Incubation time for hydrogen collection under a cap

Hydrogen enters the surface of a multilayer stack, diffuses through a cap and collects at a buried plane. When the amount collected per unit area reaches a threshold Q, a blister starts. The problems below find the time at which this happens. At each line marked "Predict", cover the text below it and commit to an answer.

Conventions and premises
• x is the depth, with the surface at x = 0 and the collecting plane at x = b.
• c(x, t) is the number of hydrogen atoms per volume, and D is a constant diffusivity.
• The flux is J = −D ∂c/∂x, positive towards greater depth. Conservation of atoms then gives ∂c/∂t = D ∂²c/∂x².
• The cap is empty at t = 0. For t > 0 the surface is held at c(0, t) = c₀.
• The plane is a perfect sink: c(b, t) = 0, and each atom that arrives stays there.
• N(t) is the number of atoms collected per area, so N(0) = 0 and dN/dt = J(b, t).

PROBLEM 1. The steady supply

Find the concentration profile and the flux when nothing in the cap changes with time.

Predict: if the cap is made twice as thick, what happens to the steady flux?

Solution. With ∂c/∂t = 0 the diffusion equation reads ∂²c/∂x² = 0, so the profile is a straight line. The two boundary values fix it:

c_s(x) = c₀ (1 − x/b).

Its slope is −c₀/b, and the flux is

J_s = D c₀/b.

Doubling b halves the flux. If this flux had flowed from the start, the threshold would be reached at Q/J_s = Q b/(D c₀). The cap starts empty, however, so this estimate lacks the time spent on building up the profile.

PROBLEM 2. A balance that isolates the sink

Find N(t) in terms of the atoms still inside the cap, without solving the diffusion equation.

Predict: which atoms in the cap should count more in this balance, those near the surface or those near the sink?

Solution. Multiply the diffusion equation by x and integrate over the cap. Define the weighted content

M(t) = ∫₀ᵇ x c(x, t) dx.

Integration by parts gives

dM/dt = D ∫₀ᵇ x ∂²c/∂x² dx = D [x ∂c/∂x − c]₀ᵇ.

At the upper limit the bracket is b ∂c/∂x, taken at x = b, because c vanishes there. At the lower limit it is −c₀. Hence

dM/dt = D b (∂c/∂x at x = b) + D c₀ = −b J(b, t) + D c₀.

The weight x has removed the unknown flux at the surface. Solve for J(b, t) and integrate from time zero, where M = 0 and N = 0:

N(t) = D c₀ t/b − M(t)/b.

The first term is the steady supply running from t = 0. The second is the deficit. An atom at depth x contributes x/b to it, so atoms near the sink count more.

PROBLEM 3. How the profile settles

Find c(x, t) and show that it approaches the steady profile.

Predict: the difference between c and c_s vanishes at both faces. Which functions of x suit it?

Solution. Write c = c_s + v. Then v obeys the diffusion equation, vanishes at x = 0 and x = b, and starts from v(x, 0) = −c₀(1 − x/b). Sine functions meet both boundary conditions. The function

sin(nπx/b) exp(−n²π²Dt/b²), n = 1, 2, 3, …

solves the equation, since one time derivative and D times two space derivatives both multiply it by −n²π²D/b².

The starting profile fixes the coefficients:

aₙ = (2/b) ∫₀ᵇ [−c₀(1 − x/b)] sin(nπx/b) dx = −2c₀/(nπ).

With the reduced time τ = Dt/b² the profile is

c(x, t) = c₀(1 − x/b) − (2c₀/π) Σ (1/n) sin(nπx/b) exp(−n²π²τ),

where the sum runs over n = 1, 2, 3, …

To bound the difference from the steady profile, use |sin| ≤ 1, 1/n ≤ 1 and n² ≥ n. The sum is then at most a geometric series:

|c − c_s| ≤ (2c₀/π) / [exp(π²τ) − 1].

The right side tends to zero as τ grows, at every depth together. The slowest term decays with the time constant b²/(π²D).

PROBLEM 4. The delay, and a tempting wrong answer

Find N(t), including the transient, and read off the delay of its late-time line.

Predict: the steady cap holds c₀b/2 atoms per area. Dividing this by the steady flux gives b²/(2D). Is that the delay seen at the sink?

Solution. Insert the profile of Problem 3 into M. The steady part gives

∫₀ᵇ x c₀(1 − x/b) dx = c₀b² (1/2 − 1/3) = c₀b²/6.

For the sine terms,

∫₀ᵇ x sin(nπx/b) dx = −(−1)ⁿ b²/(nπ).

The balance of Problem 2 then becomes

N(t) = c₀b [τ − 1/6 + S(τ)],

S(τ) = (2/π²) [exp(−π²τ) − exp(−4π²τ)/4 + exp(−9π²τ)/9 − …].

At τ = 0 the bracket in S is 1 − 1/4 + 1/9 − … = π²/12, so S(0) = 1/6 and N(0) = 0, as required. As τ grows, S tends to zero and N approaches the line

N_line(t) = (D c₀/b) [t − b²/(6D)].

The line crosses zero at the lag time b²/(6D), which is one third of the tempting answer.

The missing factor lies in what happens at the surface. By conservation, the amount taken up through the surface equals N plus the content of the cap. At late times this uptake is

D c₀ t/b − c₀b/6 + c₀b/2 = D c₀ t/b + c₀b/3.

The empty cap draws in c₀b/3 more than the steady flux would deliver, and the sink receives c₀b/6 less. Together these fill the cap with c₀b/2. The delay at the sink reflects its own share, c₀b/6.

PROBLEM 5. From collected amount to incubation time

Find the time at which N = Q, and bound the error made by using the late-time line.

Predict: does the line give a time that is too early or too late?

Solution. First check that there is a single crossing. By the strong maximum principle c is positive inside the cap for t > 0. It vanishes at x = b, so by Hopf's boundary-point lemma its slope there is negative and J(b, t) is positive. N therefore rises steadily from zero, and its late-time line rises without limit. Each Q > 0 is reached once, at a time t*.

Setting N_line = Q gives the incubation time

t_inc = b²/(6D) + Q b/(D c₀).

The first term is the lag and the second is the collection at steady flux.

Now compare t_inc with t*. Define the reduced threshold q = Q/(c₀b) and let τ* = Dt*/b². The two conditions are

line: τ_inc = 1/6 + q,
full: τ* = 1/6 + q − S(τ*).

The terms of S alternate in sign and shrink in size, and the first is positive. Hence

0 < S(τ) < (2/π²) exp(−π²τ) for τ > 0.

So t* comes before t_inc: the line gives a time that is too late. To express the bound through known quantities, return to Problem 2. Since M is positive, N < D c₀ t/b, which means τ* > q. Therefore

0 < t_inc − t* < (2/π²) (b²/D) exp(−π²q).

The late-time line may therefore be used for the incubation time when exp(−π²q) is small: the error is then small compared with b²/D. For Q → 0 the line still returns b²/(6D), whereas t* tends to zero, so a small threshold calls for the full equation.

PROBLEM 6. What a thicker cap or a richer surface does

Keep Q and D fixed. Find the factor by which t_inc changes when b is doubled, and when c₀ is doubled.

Predict: does twice the thickness give twice the time, four times, or something between?

Solution. Let f be the share of the lag in the incubation time:

f = [b²/(6D)]/t_inc = 1/(1 + 6q).

The lag is f t_inc and the steady collection takes (1 − f) t_inc.

Doubling b multiplies the lag by 4 and the collection time by 2:

new time/old time = 4f + 2(1 − f) = 2(1 + f).

Since f lies between 0 and 1, the factor lies between 2 and 4.

Doubling c₀ leaves the lag unchanged and halves the collection time:

new time/old time = f + (1 − f)/2 = (1 + f)/2.

The time falls, but by less than half. The lag does not contain c₀, because a higher surface concentration raises the steady flux and the deficit in the same proportion.

For a small relative change in thickness, the logarithmic derivative is

(b/t_inc) ∂t_inc/∂b = 1 + f.

The local power of b thus runs from 1, where steady collection dominates, to 2, where the lag dominates. Both doublings halve q, so the error bound of Problem 5 must be evaluated again with the new q.

PROBLEM 7. A Mo/Si stack with hydrogen collecting 20 nm below the surface

Model the material above the collecting plane as one homogeneous cap of thickness b = 20 nm. Take these assumed parameters:
• effective diffusivity D = 10⁻¹⁶ cm²/s
• surface concentration c₀ = 10²¹ cm⁻³
• blistering threshold Q = 5 × 10¹⁵ cm⁻², counted in hydrogen atoms

Find the incubation time, check the use of the line, and find the effect of doubling b or c₀.

Predict: which part of the incubation time is longer, the lag or the steady collection? Compare q with 1/6 before computing any time.

Solution. The reduced threshold is

q = Q/(c₀b) = 2.50.

This exceeds 1/6, so steady collection takes longer than the lag. The two parts are

lag: b²/(6D) = 6670 s = 1.85 h,
steady collection: Q b/(D c₀) = 1.00 × 10⁵ s = 27.8 h.

Their sum is the incubation time of the model:

t_inc = 1.07 × 10⁵ s = 29.6 h.

Next, check the transient. Its slowest time constant is b²/(π²D) = 1.13 h. The bound of Problem 5 says that t_inc exceeds t* by less than 1.56 × 10⁻⁷ s. The line therefore serves for this threshold.

The share of the lag is f = 0.0625. The results of Problem 6 give
• cap twice as thick: time multiplied by 2.12, to 63.0 h
• surface concentration doubled: time multiplied by 0.531, to 15.7 h

In both cases q falls to 1.25. The error bound, in units of the respective b²/D, becomes 8.89 × 10⁻⁷.

Predict: suppose the collecting plane blisters at a much lower threshold. Will the line's relative error grow or shrink?

To answer, solve the full equation τ − 1/6 + S(τ) = q numerically for two lower assumed thresholds and for the one above.

Q = 2 × 10¹⁴ cm⁻², q = 0.100
  line: 2.963 h
  full equation: 2.771 h

Q = 10¹⁵ cm⁻², q = 0.500
  line: 7.407 h
  full equation: 7.404 h

Q = 5 × 10¹⁵ cm⁻², q = 2.50
  line: 29.63 h
  full equation: 29.63 h

The relative error grows as the threshold falls. At the lowest threshold the line is late by 6.93 % of the full time; at the middle one it is late by 0.0423 %. A blister then starts before the line predicts, in accordance with the sign found in Problem 5.

The time to reach the threshold is plotted against Q on logarithmic axes, from the late-time line and from the full equation, with b = 20 nm, D = 10⁻¹⁶ cm²/s and c₀ = 10²¹ cm⁻³ held fixed. The two curves merge at large Q. As Q falls, the line levels off towards the lag b²/(6D), while the full solution drops below it.

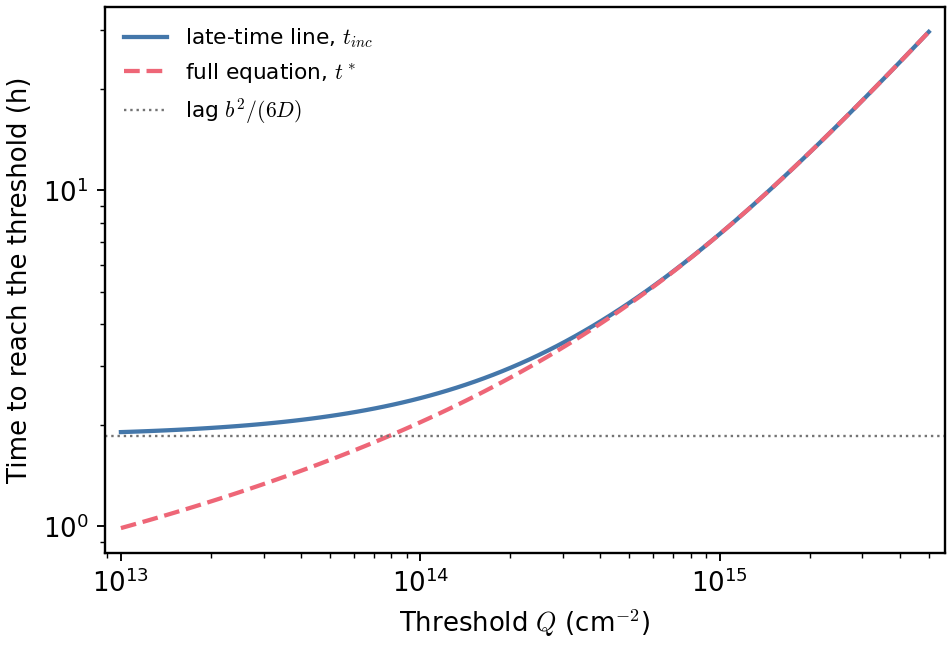

For the stack with Q = 5 × 10¹⁵ cm⁻², the model's result is

t_inc = b²/(6D) + Q b/(D c₀) = 29.6 h.

It rests on an initially empty, homogeneous cap, constant D and c₀, a perfect sink that retains its hydrogen, and the assumed parameter values.